# Two spherical cavities by reflection of apparent charges

Two ions in separate spherical cavities of a dielectric, a distance $d$ apart, interact through a screened Coulomb term and a repulsion of order $d^{-4}$, followed by higher orders. These terms are obtained by iterating the apparent-surface-charge (ASC) equation back and forth between the spheres. The conductor-like polarizable continuum model (C-PCM), with its scaling parameter $x=0$, reproduces the first term and gives zero for the second.

## Premises and conventions

1. Two spheres of radii $R_1$ and $R_2$ have their centres a distance $d>R_1+R_2$ apart.
2. Sphere $i$ holds a fixed point charge $q_i$ at its centre, and the relative permittivity inside it is 1.
3. The solvent fills the remaining space. It is a linear, local, isotropic and homogeneous dielectric of static relative permittivity $\varepsilon>1$, with no mobile charges.
4. The potential vanishes at infinity, and the energy considered is the electrostatic free energy at fixed cavities.

Formulas are in Gaussian units; for SI energies, divide each product of two charges by $4\pi\varepsilon_0$. The unit normal $\mathbf n$ points out of a cavity into the solvent. The index $j$ denotes the sphere other than $i$. A point has distance $r_i$ from centre $i$ and polar angle $\theta_i$, **measured from the direction towards the other centre**. The Legendre polynomials are $P_l$, with $P_l(1)=1$.

## Step 1: the ASC equation

In the solvent $\nabla\cdot(\varepsilon\mathbf E)=0$ with constant $\varepsilon$, so $\nabla\cdot\mathbf E=0$ and there is no polarization charge in the volume. The polarization is therefore represented by an apparent charge density $\sigma$ on the two cavity surfaces, whose union we call $\Gamma$. The potential is

$$\phi=V+S\sigma,\qquad V=\frac{q_1}{r_1}+\frac{q_2}{r_2},\qquad (S\sigma)(\mathbf r)=\int_\Gamma\frac{\sigma(\mathbf s')}{|\mathbf r-\mathbf s'|}\,da'. \tag{1}$$

By Gauss's law, the normal derivative of $S\sigma$ drops by $4\pi\sigma$ on crossing $\Gamma$ outwards. Let $D^*\sigma$ denote the mean of its inner and outer values. Then

$$\partial_n\phi_{\rm in}=\partial_nV+D^*\sigma+2\pi\sigma,\qquad \partial_n\phi_{\rm out}=\partial_nV+D^*\sigma-2\pi\sigma .$$

The surface carries no free charge, so the normal displacement is continuous: $\partial_n\phi_{\rm in}=\varepsilon\,\partial_n\phi_{\rm out}$. Substitution gives $2\pi(\varepsilon+1)\sigma=(\varepsilon-1)(\partial_nV+D^*\sigma)$, which is the ASC equation

$$\left(2\pi\,\frac{\varepsilon+1}{\varepsilon-1}-D^*\right)\sigma=\partial_nV. \tag{2}$$

## Step 2: the response of one sphere

The system is symmetric about the line of centres, so the density on sphere $i$ can be expanded as $\sigma_i=\sum_{l\ge0}\sigma_{il}P_l(\cos\theta_i)$. Define its multipole moments by

$$m_{il}=\frac{4\pi R_i^{\,l+2}}{2l+1}\,\sigma_{il}.$$

Component $l$ produces the potential

$$\frac{m_{il}\,r_i^{\,l}}{R_i^{\,2l+1}}P_l(\cos\theta_i)\quad(r_i\le R_i),\qquad \frac{m_{il}}{r_i^{\,l+1}}P_l(\cos\theta_i)\quad(r_i\ge R_i). \tag{3}$$

To verify this, note that both expressions are harmonic in their regions and agree at $r_i=R_i$. Their radial derivatives there are $4\pi l/(2l+1)$ and $-4\pi(l+1)/(2l+1)$ times $\sigma_{il}P_l$, which differ by the required $4\pi\sigma_{il}P_l$. The mean of the two derivatives shows that the part of $D^*$ acting within one sphere multiplies component $l$ by $-2\pi/(2l+1)$.

Let $\psi_i$ be the potential produced by the other ion, that is, by $q_j$ and $\sigma_j$ together. Its sources lie outside sphere $i$, so on and inside that sphere it has a regular expansion:

$$\psi_i=\sum_{l\ge0}a_{il}\,r_i^{\,l}P_l(\cos\theta_i). \tag{4}$$

On sphere $i$, move the contribution of $\sigma_j$ to the right-hand side of (2). That side becomes $-q_i/R_i^2+\partial_n\psi_i$, and comparing coefficients of $P_l$ gives

$$2\pi\left[\frac{\varepsilon+1}{\varepsilon-1}+\frac{1}{2l+1}\right]\sigma_{il}=-\frac{q_i}{R_i^2}\,\delta_{l0}+l\,R_i^{\,l-1}a_{il}.$$

Over a common denominator the bracket is $2[(l+1)\varepsilon+l]/[(\varepsilon-1)(2l+1)]$. In terms of the moments, the equation therefore reads

$$\frac{(l+1)\varepsilon+l}{\varepsilon-1}\,\frac{m_{il}}{R_i^{\,l+2}}=-\frac{q_i}{R_i^2}\,\delta_{l0}+l\,R_i^{\,l-1}a_{il}.$$

For $l=0$ the neighbour drops out, and the total apparent charge on the sphere is independent of $d$:

$$m_{i0}=-\frac{\varepsilon-1}{\varepsilon}\,q_i. \tag{5}$$

For $l\ge1$ the moment is proportional to $a_{il}$. Both cases are combined by introducing the moments of the point charge and its apparent charge together, $M_{il}=q_i\delta_{l0}+m_{il}$:

$$M_{il}=\frac{q_i}{\varepsilon}\,\delta_{l0}+g_lR_i^{\,2l+1}a_{il},\qquad g_l=\frac{l(\varepsilon-1)}{(l+1)\varepsilon+l}. \tag{6}$$

The reflection coefficients satisfy $0\le g_l<1$, and the first three are

$$g_0=0,\qquad g_1=\frac{\varepsilon-1}{2\varepsilon+1},\qquad g_2=\frac{2(\varepsilon-1)}{3\varepsilon+2}.$$

## Step 3: coupling the spheres

By (3), the potential of ion $j$ outside its own sphere is $\psi_i=\sum_kM_{jk}P_k(\cos\theta_j)/r_j^{\,k+1}$. To find the $a_{il}$ we re-expand each term about centre $i$. On the segment between the centres both angles are zero and $r_j=d-r_i$, so the binomial series gives

$$\frac{1}{(d-r_i)^{k+1}}=\sum_{l\ge0}\binom{k+l}{l}\frac{r_i^{\,l}}{d^{\,k+l+1}}. \tag{7}$$

The term being expanded is axially symmetric and harmonic for $r_i<d$, so it has an expansion of the form (4). Since $P_l(1)=1$, its values on the axis fix the coefficients, and therefore

$$\frac{P_k(\cos\theta_j)}{r_j^{\,k+1}}=\sum_{l\ge0}\binom{k+l}{l}\frac{r_i^{\,l}P_l(\cos\theta_i)}{d^{\,k+l+1}}.$$

Summing over $k$ yields

$$a_{il}=\sum_{k\ge0}\binom{k+l}{l}\frac{M_{jk}}{d^{\,k+l+1}}. \tag{8}$$

Equations (6) and (8) form a closed linear system for the moments of both spheres.

## Step 4: the free energy

Let $\phi_i'$ be the potential at centre $i$ with the bare term $q_i/r_i$ removed. Charge both ions reversibly as $\lambda q_i$, with $\lambda$ going from 0 to 1. By linearity the potentials are $\lambda\phi_i'$, so the work, excluding the vacuum self-energies of the point charges, is

$$G=\int_0^1\sum_iq_i\,\lambda\phi_i'\,d\lambda=\frac12\sum_iq_i\phi_i'.$$

At $r_i=0$ all terms with $l\ge1$ vanish in (3) and (4), which leaves $\phi_i'=m_{i0}/R_i+a_{i0}$. With (5),

$$G=-\frac{\varepsilon-1}{2\varepsilon}\left(\frac{q_1^2}{R_1}+\frac{q_2^2}{R_2}\right)+W(d).$$

The first term is the sum of the two Born energies and does not depend on $d$. The rest is the interaction free energy, which by (8) with $l=0$ is

$$W=\frac12\left(q_1a_{10}+q_2a_{20}\right)=\frac12\sum_{k\ge0}\frac{q_1M_{2k}+q_2M_{1k}}{d^{\,k+1}}. \tag{9}$$

## Step 5: the reflection series and its convergence

Start from two isolated ions and let each sphere respond to the latest increment of charge on the other. This gives $M_{il}=\sum_{n\ge0}M_{il}^{(n)}$, with

$$M_{il}^{(0)}=\frac{q_i}{\varepsilon}\,\delta_{l0},\qquad M_{il}^{(n+1)}=g_lR_i^{\,2l+1}\sum_{k\ge0}\binom{k+l}{l}\frac{M_{jk}^{(n)}}{d^{\,k+l+1}}. \tag{10}$$

We call $M^{(n)}$ the $n$th reflection, and write $W^{(n)}$ for its contribution to (9).

To prove convergence, put $t_i=R_i/d$ and $u_{il}=M_{il}/R_i^{\,l+1}$. The recursion becomes

$$u_{il}^{(n+1)}=\sum_{k\ge0}g_l\binom{k+l}{l}t_i^{\,l}\,t_j^{\,k+1}\,u_{jk}^{(n)}.$$

All coefficients are non-negative. Using $g_l<1$ and (7), their sum over $l$ at fixed $k$ is bounded by

$$\sum_{l\ge0}\binom{k+l}{l}t_i^{\,l}\,t_j^{\,k+1}=\left(\frac{R_j}{d-R_i}\right)^{k+1}\le\rho,\qquad \rho=\max\left(\frac{R_1}{d-R_2},\frac{R_2}{d-R_1}\right).$$

Premise 1 makes $\rho<1$. Each reflection thus multiplies the norm $\sum_{i,l}|u_{il}|$ by at most $\rho$. By the contraction mapping theorem, the series converges to the unique solution of (6) and (8) with finite norm. The series for $W$ converges absolutely as well, because (9) weights each $u_{jk}$ with $t_j^{\,k+1}<1$. Its terms may therefore be sorted by powers of $1/d$.

## Step 6: evaluating the reflections

**Zeroth order.** Each ion together with its uniform apparent charge acts as a point charge $q_i/\varepsilon$. The two terms in the numerator of (9) are equal, and

$$W^{(0)}=\frac{q_1q_2}{\varepsilon d}.$$

**First reflection.** Inserting $M^{(0)}$ into (10) leaves the term $k=0$:

$$M_{il}^{(1)}=g_lR_i^{\,2l+1}\,\frac{q_j}{\varepsilon d^{\,l+1}}. \tag{11}$$

For $l=1$ this is a dipolar density which, on the side facing ion $j$, has the same sign as $q_j$. Ion $j$ is consequently repelled by the charge it induces on the other cavity. Substituting (11) into (9) gives

$$W^{(1)}=\frac{1}{2\varepsilon}\sum_{l\ge1}g_l\,\frac{q_1^2R_2^{\,2l+1}+q_2^2R_1^{\,2l+1}}{d^{\,2l+2}}. \tag{12}$$

Every term is positive, whatever the signs of the charges. The powers are $d^{-4},d^{-6},d^{-8},\dots$

**Second reflection.** Inserting (11) into (10) gives

$$M_{il}^{(2)}=\frac{q_i}{\varepsilon}\,g_lR_i^{\,2l+1}\sum_{k\ge1}\binom{k+l}{l}\frac{g_kR_j^{\,2k+1}}{d^{\,2k+l+2}}.$$

The binomial coefficient is symmetric in $k$ and $l$, so the two spheres contribute equally to (9):

$$W^{(2)}=\frac{q_1q_2}{\varepsilon}\sum_{k,l\ge1}\binom{k+l}{l}g_kg_l\,\frac{R_1^{\,2l+1}R_2^{\,2k+1}}{d^{\,2k+2l+3}}. \tag{13}$$

The leading term, $k=l=1$, is of order $d^{-7}$, and the next ones are of order $d^{-9}$.

**Higher reflections.** A term of $W^{(n)}$ starts at a charge, passes through moments $l_1,\dots,l_n$ and ends at a charge. Each $l_p$ is at least 1 because $g_0=0$. Each of the $n+1$ transfers between the spheres supplies a factor $d^{-(k+l+1)}$, so the total power of $1/d$ is

$$2(l_1+\dots+l_n)+n+1\ge3n+1.$$

Reflections with $n\ge3$ therefore begin at $d^{-10}$, and the $d^{-4}$ coefficient is completely determined by the first reflection.

## Result

Collecting powers, under premises 1 to 4,

$$\boxed{W=\frac{q_1q_2}{\varepsilon d}+\frac{\varepsilon-1}{2\varepsilon(2\varepsilon+1)}\,\frac{q_1^2R_2^3+q_2^2R_1^3}{d^4}+O(d^{-6})} \tag{14}$$

Write $w_p$ for the term proportional to $d^{-p}$, so that (14) displays $w_1$ and $w_4$. The next two terms, from (12) and (13), are

$$w_6=\frac{\varepsilon-1}{\varepsilon(3\varepsilon+2)}\,\frac{q_1^2R_2^5+q_2^2R_1^5}{d^6},\qquad w_7=\frac{2q_1q_2}{\varepsilon}\left(\frac{\varepsilon-1}{2\varepsilon+1}\right)^2\frac{R_1^3R_2^3}{d^7}. \tag{15}$$

The remainder after $w_7$ is $O(d^{-8})$.

## The same cavities in C-PCM

C-PCM replaces (2) by a scaled conductor condition on the potential,

$$S\sigma=-fV\quad\text{on }\Gamma,\qquad f=\frac{\varepsilon-1}{\varepsilon+x},\qquad x\ge0, \tag{16}$$

and keeps the energy expression $G=\tfrac12\sum_iq_i\phi_i'$.

Try the uniform densities $\sigma_i=-fq_i/(4\pi R_i^2)$. By (3), each produces the potential $-fq_i/r_i$ on and outside its own sphere. The spheres do not overlap, so this holds at every point of $\Gamma$, and the two potentials add up to $-fV$ there. The uniform densities thus solve (16).

The solution is unique. The difference $\delta\sigma$ of two solutions has $S\,\delta\sigma=0$ on $\Gamma$, so its electrostatic energy $\tfrac12\int_\Gamma\delta\sigma\,S\,\delta\sigma\,da$ vanishes. That energy is also the integral of its squared field divided by $8\pi$, so the field vanishes, and with it $\delta\sigma$.

The moments are then $M_{i0}=(1-f)q_i$, with $M_{il}=0$ for $l\ge1$. The self terms $-fq_i^2/(2R_i)$ are independent of $d$, and (9) gives

$$W_{\text{C-PCM}}=(1-f)\,\frac{q_1q_2}{d}=\frac{1+x}{\varepsilon+x}\,\frac{q_1q_2}{d}\qquad(d>R_1+R_2). \tag{17}$$

For $x=0$ this equals $w_1$, and **the coefficients of $d^{-4}$ and of all higher powers of $1/d$ are zero**.

The two models differ in what drives the first reflection. In (2), sphere $i$ responds to the sum of $q_j$ and its apparent charge, which is $q_j/\varepsilon$. In (16), it responds to the sum of the scaled charge $fq_j$ and the apparent charge $-fq_j$, which is zero.

At $x=0$ the leading difference between the models is therefore $w_4$. Its coefficient is positive for every finite $\varepsilon>1$ and behaves as $1/(4\varepsilon)$ for $\varepsilon\to\infty$. The Coulomb term also falls as $1/\varepsilon$, so the relative difference survives this limit. For $q_1=-q_2$,

$$\frac{w_4}{|w_1|}=\frac{g_1}{2}\,\frac{R_1^3+R_2^3}{d^3}\;\longrightarrow\;\frac{R_1^3+R_2^3}{4d^3}\qquad(\varepsilon\to\infty). \tag{18}$$

## Numerical illustration: Na⁺ and Cl⁻ in water

Take $q_1=+e$ for Na⁺ and $q_2=-e$ for Cl⁻, with $e$ the elementary charge, at a separation of 6 Å. Water is represented by an assumed permittivity of 80, and the cavities by assumed radii of 1.8 Å for Na⁺ and 2.2 Å for Cl⁻. The values below belong to this model.

The spheres are separated by a gap of 2 Å, and the convergence bound $\rho$ is 0.524. The reflection coefficients $g_1$ and $g_2$ are 0.491 and 0.653. The full dielectric value comes from solving (6) and (8) as a linear system with $k,l\le12$ and inserting the moments into (9). Lowering this cutoff to 8 changes it by less than one part in a million.

| Contribution | Dielectric ASC (J/mol) | C-PCM, $x=0$ (J/mol) |
|---|---|---|
| $w_1$, screened Coulomb term | -2894.5 | -2894.5 |
| $w_4$, first reflection, dipole | 54.2 | 0 |
| $w_6$, first reflection, quadrupole | 8.6 | 0 |
| $w_7$, second reflection, two dipoles | -1.9 | 0 |
| Remaining terms | 0.3 | 0 |
| Total $W$ | -2833.3 | -2894.5 |

By (18), the $d^{-4}$ repulsion cancels 1.9 % of the screened Coulomb attraction. With all reflections included, the pair is less strongly attracted in the dielectric model than in C-PCM by 61.2 J/mol, and the $d^{-4}$ term of (14) supplies 89 % of that difference.

How well does $w_4$ alone describe the difference between the two models at other separations? The figure compares $W-W_{\text{C-PCM}}$ at $x=0$ with $w_4$, $w_6$ and $-w_7$ as functions of $d$, for the same ion pair with $\varepsilon$ = 80, $R_1$ = 1.8 Å and $R_2$ = 2.2 Å. The $d^{-4}$ term is the largest contribution throughout and approaches the full difference as the ions separate, while near contact it falls short, mainly because of the quadrupole repulsion $w_6$.

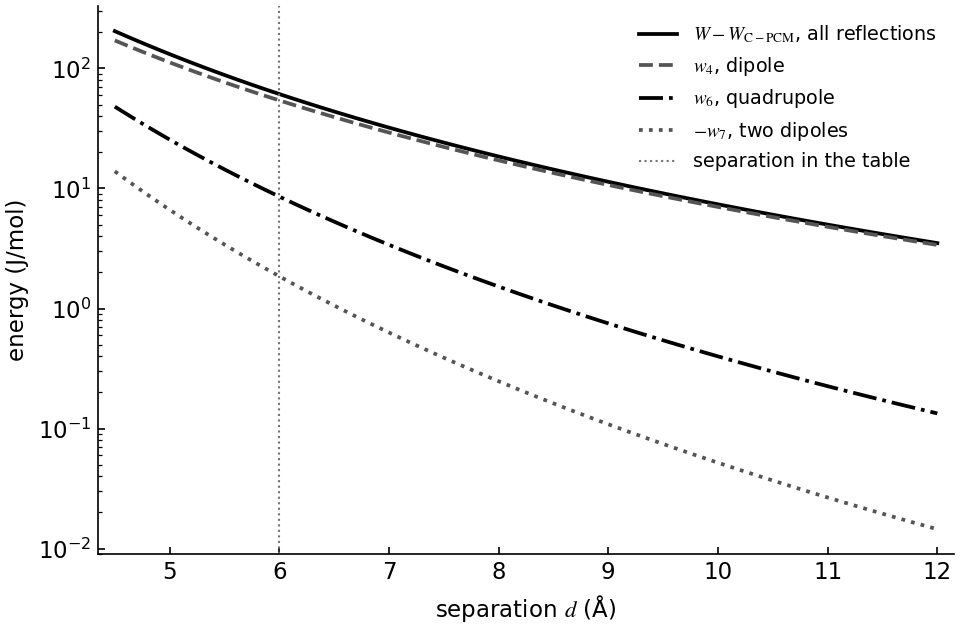

